\section*{Noise factor and optimum source of a cooled bipolar transistor}

\textbf{Problem.} A model SiGe heterojunction bipolar transistor has the physical temperature $T=$ 77 K. Its source impedance is $Z_s=R_s+jX_s$ with $R_s>0$, and the source noise is referred to $T_0=$ 290 K. Base shot noise, collector shot noise and base-resistance noise are uncorrelated. Find the minimum noise factor $F_{\min}$, the noise resistance $R_n$ and the optimum source by two independent routes, and state what each route assumes. \hfill [25 marks]

\subsection*{Model and conventions \hfill [4 marks]}

Spectral densities are one-sided, and phasors vary as $e^{+j\omega t}$. The base resistance $r_b$ connects the external base to an inner node of voltage $v$. From that node to the emitter runs the admittance $Y$, and the collector carries the current $g_mv$. Feedback from collector to base and the emitter and collector resistances are set to zero. The collector current is ideal, and the static and differential current gains are both $\beta$:
\begin{equation}
g_m=\frac{qI_C}{kT},\qquad I_B=\frac{I_C}{\beta},\qquad
Y=g_m\left(\frac1\beta+j\frac{f}{f_T}\right),
\label{model}
\end{equation}
where $f_T$ is defined by $f_T=g_m/(2\pi C)$ and $C$ is the capacitance in $Y$. The three noise sources are a voltage $e_b$ in series with $r_b$, a current $i_b$ from the inner node to the emitter, and a current $i_c$ from collector to emitter. Their densities are
\begin{equation}
S_{e_b}=4kTr_b,\qquad S_{i_b}=2qI_B,\qquad S_{i_c}=2qI_C=2kTg_m .
\label{sources}
\end{equation}
The source has the open-circuit noise voltage $e_s$ with density $4kT_0R_s$. The noise factor $F$ is the total output noise density divided by the part due to $e_s$.

The following dimensionless quantities shorten the algebra:
\begin{equation}
\theta=\frac{T}{T_0},\quad \delta=\frac1\beta,\quad \nu=\frac{f}{f_T},\quad r=g_mr_b,\quad
h=\delta+j\nu,\quad a=\delta+|h|^2=\delta+\delta^2+\nu^2 .
\label{short}
\end{equation}
The scaled source impedance is $z=g_mZ_s=\rho+j\chi$.

The noise resistance is defined as the coefficient in
\begin{equation}
F=F_{\min}+\frac{R_n}{G_s}\left|Y_s-Y_{\mathrm{opt}}\right|^2,\qquad Y_s=\frac1{Z_s}=G_s+jB_s .
\label{standard}
\end{equation}
With this definition $R_n$ is referred to $T_0$.

\subsection*{Route 1: loaded circuit and completed squares \hfill [8 marks]}

\textbf{Step 1: output current.} Let $Z=Z_s+r_b$, and let $i_1$ and $i_2$ be the base current and the short-circuit collector current. The circuit equations are
\begin{equation}
e_s+e_b=Zi_1+v,\qquad i_1=Yv+i_b,\qquad i_2=g_mv+i_c .
\end{equation}
Eliminating $i_1$ gives $v=(e_s+e_b-Zi_b)/(1+YZ)$. Since $Y/g_m=h$, the output current is
\begin{equation}
i_2=\frac{g_m}{1+YZ}\left[e_s+e_b-Zi_b+\left(\frac1{g_m}+hZ\right)i_c\right].
\label{output}
\end{equation}

\textbf{Step 2: noise factor.} The common prefactor cancels in the ratio. Because the sources are uncorrelated, their densities add:
\begin{equation}
F-1=\frac{4kTr_b+2qI_B|Z|^2+2qI_C\left|1/g_m+hZ\right|^2}{4kT_0R_s}.
\label{raw}
\end{equation}
With $2qI_C=2kTg_m$ and $2qI_B=2kTg_m\delta$ this becomes
\begin{equation}
F-1=\frac{\theta}{\rho}\left\{r+\frac12\left[\delta|z+r|^2+|1+h(z+r)|^2\right]\right\}.
\end{equation}
The cross term is $\mathrm{Re}[h(z+r)]=\delta(\rho+r)-\nu\chi$. Expansion therefore gives
\begin{equation}
F-1=\frac{\theta}{\rho}\left\{r+\frac12+\delta(\rho+r)-\nu\chi+\frac a2\left[(\rho+r)^2+\chi^2\right]\right\}.
\label{poly}
\end{equation}

\textbf{Step 3: reactance.} The terms in $\chi$ form the square
\begin{equation}
\frac a2\chi^2-\nu\chi=\frac a2\left(\chi-\frac\nu a\right)^2-\frac{\nu^2}{2a}.
\end{equation}

\textbf{Step 4: resistance.} The terms in the braces of \eqref{poly} that contain neither $\rho$ nor the square in $\chi$ add up to
\begin{equation}
K=\frac12+r(1+\delta)+\frac{ar^2}2-\frac{\nu^2}{2a}.
\end{equation}
Since $a-\nu^2=\delta(1+\delta)$, this is $K=S^2/(2a)$ with
\begin{equation}
S^2=a^2r^2+(1+\delta)(\delta+2ra),\qquad S>0 .
\label{S}
\end{equation}
The term linear in $\rho$ has the coefficient $\delta+ra$, and the quadratic term has the coefficient $a/2$. After division by $\rho$,
\begin{equation}
\frac K\rho+\frac{a\rho}2=S+\frac a{2\rho}\left(\rho-\frac Sa\right)^2 .
\end{equation}
Hence
\begin{equation}
F=1+\theta(\delta+ra+S)+\frac{\theta a}{2\rho}\left[\left(\rho-\frac Sa\right)^2+\left(\chi-\frac\nu a\right)^2\right].
\label{complete}
\end{equation}
The last term is non-negative for every $\rho>0$ and vanishes at one point. The minimum and its source are
\begin{equation}
F_{\min}=1+\theta(\delta+ra+S),\qquad Z_{\mathrm{opt}}=\frac{S+j\nu}{ag_m}.
\label{exact}
\end{equation}

\textbf{Step 5: noise resistance.} In terms of impedances, \eqref{complete} reads $F-F_{\min}=(g_n/R_s)|Z_s-Z_{\mathrm{opt}}|^2$ with $g_n=\theta ag_m/2$. From $Y=1/Z$ and $G_s=R_s/|Z_s|^2$ follows
\begin{equation}
\frac{|Z_s-Z_{\mathrm{opt}}|^2}{R_s}=|Z_{\mathrm{opt}}|^2\,\frac{|Y_s-Y_{\mathrm{opt}}|^2}{G_s}.
\end{equation}
Comparison with \eqref{standard} gives $R_n=g_n|Z_{\mathrm{opt}}|^2=\theta(S^2+\nu^2)/(2ag_m)$. Inserting $S^2$ yields
\begin{equation}
R_n=\theta\left[r_b+\frac1{2g_m}+\frac{r_b}\beta+\frac{ag_mr_b^2}2\right].
\label{Rn}
\end{equation}

\textbf{Step 6: leading order.} Let $\delta=\varepsilon d$ and $\nu^2=\varepsilon n$, with $d>0$, $n\ge0$ and $r$ fixed, and let $\varepsilon\to0$. Then $a=\delta+\nu^2+O(\varepsilon^2)$ and $S^2=\delta+2r(\delta+\nu^2)+O(\varepsilon^2)$. The term $\delta+ra$ is of order $\varepsilon$, while $S$ is of order $\sqrt\varepsilon$. Therefore
\begin{equation}
F_{\min}\simeq1+\frac T{T_0}\sqrt{\frac{1+2g_mr_b}\beta+2g_mr_b\left(\frac f{f_T}\right)^2},\qquad
R_n\simeq\frac T{T_0}\left(r_b+\frac1{2g_m}\right).
\label{leading}
\end{equation}
At low frequency, $\nu=0$, the ratio $S/a$ tends to $\sqrt{\delta(1+2r)}/\delta$, so that
\begin{equation}
R_{\mathrm{opt}}\simeq\frac{\sqrt{\beta(1+2g_mr_b)}}{g_m},\qquad X_{\mathrm{opt}}=0 .
\label{Ropt}
\end{equation}
The factor $T/T_0$ multiplies the added noise and leaves the optimum source unchanged. Temperature enters \eqref{Ropt} through the transistor parameters.

\subsection*{Route 2: correlation matrix and an eigenvalue \hfill [8 marks]}

\textbf{Step 1: intrinsic transistor.} The source is now left out. The noisy transistor is replaced by a noiseless one preceded by a series voltage $v_n$ and a shunt current $i_n$. Without $r_b$, the terminal equations are $i_1=Yv+i_b$ and $i_2=g_mv+i_c$. Define $v'=v+i_c/g_m$. Then
\begin{equation}
i_2=g_mv',\qquad i_1=Yv'+(i_b-hi_c),\qquad v=v'-\frac{i_c}{g_m}.
\end{equation}
The equivalent input sources are $v_n=-i_c/g_m$ and $i_n=i_b-hi_c$. The densities of the pair $(g_mv_n,\,i_n)$, divided by $2kTg_m$, form the Hermitian matrix
\begin{equation}
P_0=\begin{pmatrix}1&h^*\\h&a\end{pmatrix}.
\end{equation}

\textbf{Step 2: base resistance.} A series resistor in front of the input changes $v_n$ to $v_n+r_bi_n+e_b$ and leaves $i_n$ as it is. The scaled density of $g_me_b$ is $4kTr_bg_m^2/(2kTg_m)=2r$. The matrix becomes
\begin{equation}
P=\begin{pmatrix}1&r\\0&1\end{pmatrix}P_0\begin{pmatrix}1&0\\r&1\end{pmatrix}+\begin{pmatrix}2r&0\\0&0\end{pmatrix}
=\begin{pmatrix}p&h^*+ra\\h+ra&a\end{pmatrix},
\end{equation}
with $p=1+2r(1+\delta)+ar^2$.

\textbf{Step 3: ratio of two quadratic forms.} A source $Z_s$ turns the two generators into the voltage $v_n+Z_si_n$. With $w=(1,z^*)^{\mathsf T}$ its density is $(2kT/g_m)\,w^\dagger Pw$. The source resistance obeys $2\rho=w^\dagger Jw$, where $J$ has zeros on the diagonal and ones off it. Consequently
\begin{equation}
F-1=\theta\,\frac{w^\dagger Pw}{w^\dagger Jw},\qquad w^\dagger Jw>0 .
\label{ratio}
\end{equation}

\textbf{Step 4: eigenvalue.} For real $\lambda$,
\begin{equation}
\det(P-\lambda J)=pa-\nu^2-(\delta+ra-\lambda)^2 .
\end{equation}
Setting this to zero and inserting $p$ gives
\begin{equation}
\lambda^2-2(\delta+ra)\lambda-(\delta+2ra)=0 .
\label{quadratic}
\end{equation}
The product of the roots is negative, so one root $\lambda_+$ is positive. At $\lambda=0$ the determinant equals $\delta+2ra>0$. Together with $a>0$ this makes $P$ positive definite. As $\lambda$ rises from zero, both eigenvalues of $P-\lambda J$ stay positive until the determinant vanishes at $\lambda_+$. At that point $P-\lambda_+J$ is positive semidefinite, and
\begin{equation}
w^\dagger Pw\ge\lambda_+\,w^\dagger Jw\quad\text{for every }w .
\end{equation}
Equality holds for the null vector. For it $w^\dagger Jw=w^\dagger Pw/\lambda_+>0$, so its first component is nonzero and can be scaled to one. It then represents a source with $\rho>0$. Thus $F_{\min}=1+\theta\lambda_+$.

\textbf{Step 5: optimum source.} The solution of \eqref{quadratic} is
\begin{equation}
\lambda_+=\delta+ra+\sqrt{(\delta+ra)^2+\delta+2ra}.
\end{equation}
The radicand equals $a^2r^2+(1+\delta)(\delta+2ra)$, which reproduces \eqref{exact}. The second row of $(P-\lambda_+J)w=0$ gives
\begin{equation}
z_{\mathrm{opt}}^*=\frac{\lambda_+-h-ra}{a},
\end{equation}
whose real part is $\sqrt{(\delta+ra)^2+\delta+2ra}/a$. Its imaginary part is $-\nu/a$, so $X_{\mathrm{opt}}=\nu/(ag_m)$ is inductive for $\nu>0$.

\textbf{Step 6: noise resistance.} Take a real source and let $R_s\to0$. By \eqref{standard}, $R_s(F-1)$ tends to $R_n$. By \eqref{ratio}, the same limit is $\theta p/(2g_m)$. Hence $R_n=\theta p/(2g_m)$, in agreement with \eqref{Rn}.

\textbf{Step 7: leading order.} In \eqref{quadratic} let $\delta$ and $\nu^2$ be of order $\varepsilon$ at fixed $r$. The root is of order $\sqrt\varepsilon$, so the linear term is of order $\varepsilon^{3/2}$, and $\lambda_+^2=\delta+2r(\delta+\nu^2)+O(\varepsilon^{3/2})$. Its square root gives $F_{\min}$ in \eqref{leading}. The same limit of $p$ is $1+2r$, which gives $R_n$. At $\nu=0$, $z_{\mathrm{opt}}$ tends to $\sqrt{\delta(1+2r)}/\delta$, which is \eqref{Ropt}.

\subsection*{Numerical evaluation \hfill [3 marks]}

The bias is $I_C=$ 1 mA and the frequency is $f=$ 5 GHz. The model uses the assumed values $\beta=$ 1000, $r_b=$ 10 $\Omega$ and $f_T=$ 200 GHz. Then $g_m=$ 151 mA/V and $g_mr_b=$ 1.51. The complete and leading expressions give:

\begin{center}
\begin{tabular}{lcc}
Quantity & Complete & Leading order\\ \hline
$F_{\min}-1$ at $f$ & 0.0213 & 0.0204\\
$R_n$ at $f$, in $\Omega$ & 3.54 & 3.54\\
$R_{\mathrm{opt}}$ at low frequency, in $\Omega$ & 420 & 420
\end{tabular}
\end{center}

The minimum noise figure is $10\log_{10}F_{\min}=$ 0.0917 dB. At $f$ the optimum source is $R_{\mathrm{opt}}=$ 314 $\Omega$ with $X_{\mathrm{opt}}=$ 102 $\Omega$. For a resistive source of 50 $\Omega$, equation \eqref{standard} gives $F=$ 1.073.

The minimum effective input noise temperature is $T_{\min}=(F_{\min}-1)T_0=\lambda_+T=$ 6.19 K, in which $T_0$ has cancelled. An answer that omits $T/T_0$ in $F_{\min}-1$ is too large by the factor $T_0/T=$ 3.77.

The leading form of $F_{\min}-1$ lies below the complete one, because
\begin{equation}
S^2-\left[\delta+2r(\delta+\nu^2)\right]=\delta^2(1+2r)+2ra\delta+a^2r^2>0
\end{equation}
and the added term $\delta+ra$ is positive as well. For the model values the shortfall is 4.4\% of the complete $F_{\min}-1$.

The frequency $f$ is varied in the plot of $F_{\min}-1$, with $T=$ 77 K, $T_0=$ 290 K, $I_C=$ 1 mA, $\beta=$ 1000, $r_b=$ 10 $\Omega$ and $f_T=$ 200 GHz held fixed. The complete and leading expressions nearly coincide at low frequency. As $f$ rises, both increase and the leading form falls further below the complete one.

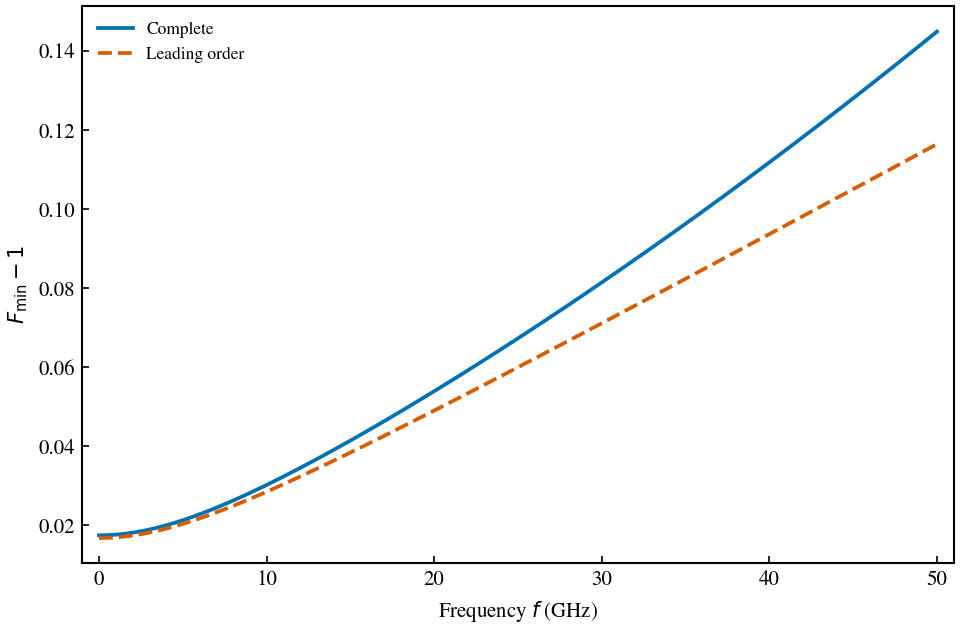

\subsection*{What each route assumes \hfill [2 marks]}

\textbf{Both routes} assume the linear circuit \eqref{model}, the three uncorrelated densities \eqref{sources}, one physical temperature $T$ for the transistor, and the classical thermal-noise formula. Both let $R_s>0$ and $X_s$ vary independently at fixed bias. The complete expressions hold for any positive $\beta$ and $g_m$ and for non-negative $r_b$ and $f$. The leading expressions also require the limit of small $1/\beta$ and $(f/f_T)^2$ at fixed $g_mr_b$.

\textbf{Route 1} assumes that the source is connected from the start and that noise is compared in the short-circuit output current. A noiseless linear load multiplies every contribution to that current by the same factor, so $F$ does not depend on it. The minimum follows from completed squares and needs no correlation matrix.

\textbf{Route 2} assumes that all transistor noise can be moved to the input, which requires $g_m\ne0$. It also uses the positive definiteness of $P$, established by $a>0$ and $\det P>0$. The source enters after the noise of the transistor has been fully described, and the minimum follows from an eigenvalue.